## Appendix: Emission front and trap density from isothermal discharge

**Premises.** A planar stack consists of channel, tunnel oxide, nitride (thickness $d_N$, absolute permittivity $\varepsilon_N$), blocking layer ($d_B$, $\varepsilon_B$) and gate. The nitride holds spatially uniform electron traps, $g(E)$ per volume and energy, with $E$ the depth below the conduction-band edge. All are filled at $t=0$. At constant temperature $T$ they empty by thermal emission alone, at the field-independent rate $1/\tau=\nu e^{-E/kT}$ with a common attempt frequency $\nu$. Emitted electrons leave the stack at once, without retrapping.

At threshold the tunnel-oxide field is fixed. By Gauss's law, a sheet of charge $-qn\,dz$ at distance $z$ from the blocking layer raises the threshold voltage by $qn\,dz\,(z/\varepsilon_N+d_B/\varepsilon_B)$. A uniform trapped-electron density $n$ therefore gives

$$\Delta V_T=q\Lambda n,\qquad \Lambda=d_N\left(\frac{d_N}{2\varepsilon_N}+\frac{d_B}{\varepsilon_B}\right).$$

Define the discharge slope $S=-dV_T/d\ln t$.

**One level.** The occupation is $f=e^{-t/\tau}$, so

$$-\frac{df}{d\ln t}=K(u)=e^{-u}\exp(-e^{-u}),\qquad u=\frac{E-E_t}{kT},\qquad E_t=kT\ln(\nu t).$$

$K$ peaks at $u=0$: a level empties fastest per unit $\ln t$ when the front $E_t$ passes it.

**One flat band.** Let $g=g_0$ for $E_a<E<E_b$ and zero elsewhere, with emission times $\tau_a$ and $\tau_b$ at the edges. Substituting $x=t/\tau$ in $n=\int gf\,dE$ gives

$$\Delta V_T=S_0\left[\mathrm{E}_1(t/\tau_b)-\mathrm{E}_1(t/\tau_a)\right],\qquad S_0=qkTg_0\Lambda,$$

where $\mathrm{E}_1(y)=\int_y^\infty e^{-x}dx/x$. Differentiating,

$$S=S_0\left(e^{-t/\tau_b}-e^{-t/\tau_a}\right).\tag{1}$$

Hence $0<1-S/S_0\le e^{-t/\tau_a}+t/\tau_b$, and $S\to S_0$ for $\tau_a\ll t\ll\tau_b$.

**General distribution.** Adding independent levels gives

$$S=qkT\Lambda\int g(E_t+kTu)\,K(u)\,du.$$

The kernel has unit area, mean $\gamma$ (Euler's constant) and variance $\pi^2/6$. Replacing $g$ by its value at the front yields

$$S\simeq qkT\,g(E_t)\,d_N\left(\frac{d_N}{2\varepsilon_N}+\frac{d_B}{\varepsilon_B}\right).\tag{2}$$

For twice-differentiable $g$, Taylor's theorem bounds the error:

$$\left|\frac{S}{qkT\Lambda}-g(E_t)\right|\le\gamma kT\,|g'(E_t)|+\frac12\left(\gamma^2+\frac{\pi^2}{6}\right)(kT)^2\max|g''|.$$

Equation (2) thus holds for distributions broad enough that this bound is small against $g(E_t)$. For the flat band it equals the plateau $S_0$ of Eq. (1), but replaces the two rounded edges by steps.

**Numbers.** Take a model TANOS stack with 7 nm of nitride and a 12 nm Al₂O₃ blocking layer at 473 K. The assumed parameters are relative permittivities of 7 (nitride) and 9 (blocking layer), $\nu$ = 10¹³ s⁻¹, $E_a$ = 1.1 eV, $E_b$ = 1.7 eV and $g_0$ = 2 × 10¹⁹ cm⁻³ eV⁻¹.

The model then has an initial shift of 2.79 V, $\tau_a$ = 0.0525 s, $\tau_b$ = 1.30 × 10⁵ s and $S_0$ = 189.3 mV. Per decade of time the front advances 93.9 meV, and on the plateau the threshold falls 436 mV.

| $t$ (s) | $E_t$ (eV) | $\Delta V_T$ (V) | $S$, Eq. (1) (mV) | $S$, Eq. (2) (mV) |
|---|---|---|---|---|
| 0.01 | 1.03 | 2.75 | 32.8 | 0 |
| 1 | 1.22 | 2.12 | 189.3 | 189.3 |
| 100 | 1.41 | 1.25 | 189.2 | 189.3 |
| 10⁴ | 1.60 | 0.390 | 175.3 | 189.3 |
| 3 × 10⁵ | 1.73 | 0.00606 | 18.8 | 0 |

In the first and last rows the front lies outside the band, and the remaining slope comes from the tails of $K$. At 100 s, inverting Eq. (2) with the slope from Eq. (1) returns a trap density of 1.998 × 10¹⁹ cm⁻³ eV⁻¹ at depth 1.41 eV, which is 0.077 % below $g_0$.

A plateau at $S_0$ = 189.3 mV with two rounded edges appears when the slope of Eq. (1) is plotted against time for this stack at 473 K. Equation (2) reproduces the plateau but replaces the edges by steps at $\tau_a$ and $\tau_b$, where the front enters and leaves the band. At these two times the exact slope is 63 % and 37 % of $S_0$, respectively.

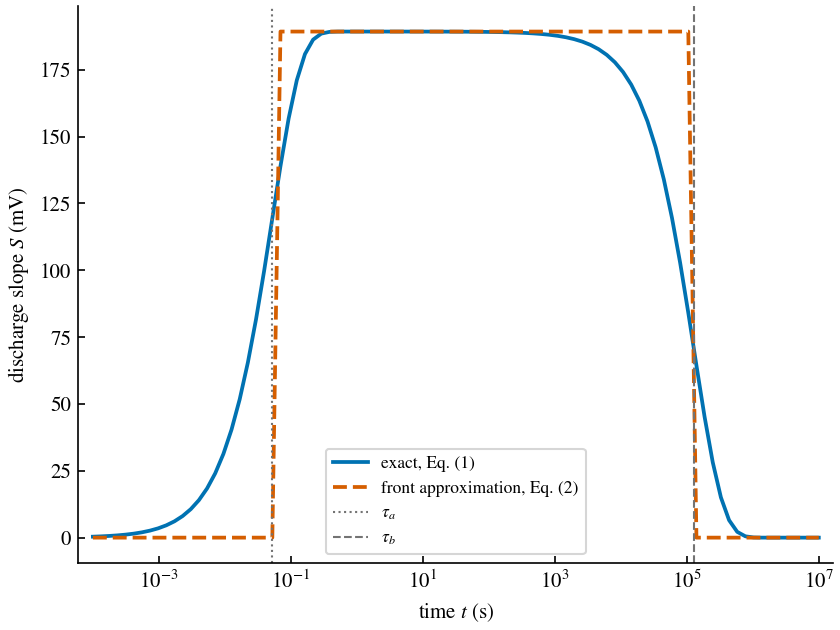

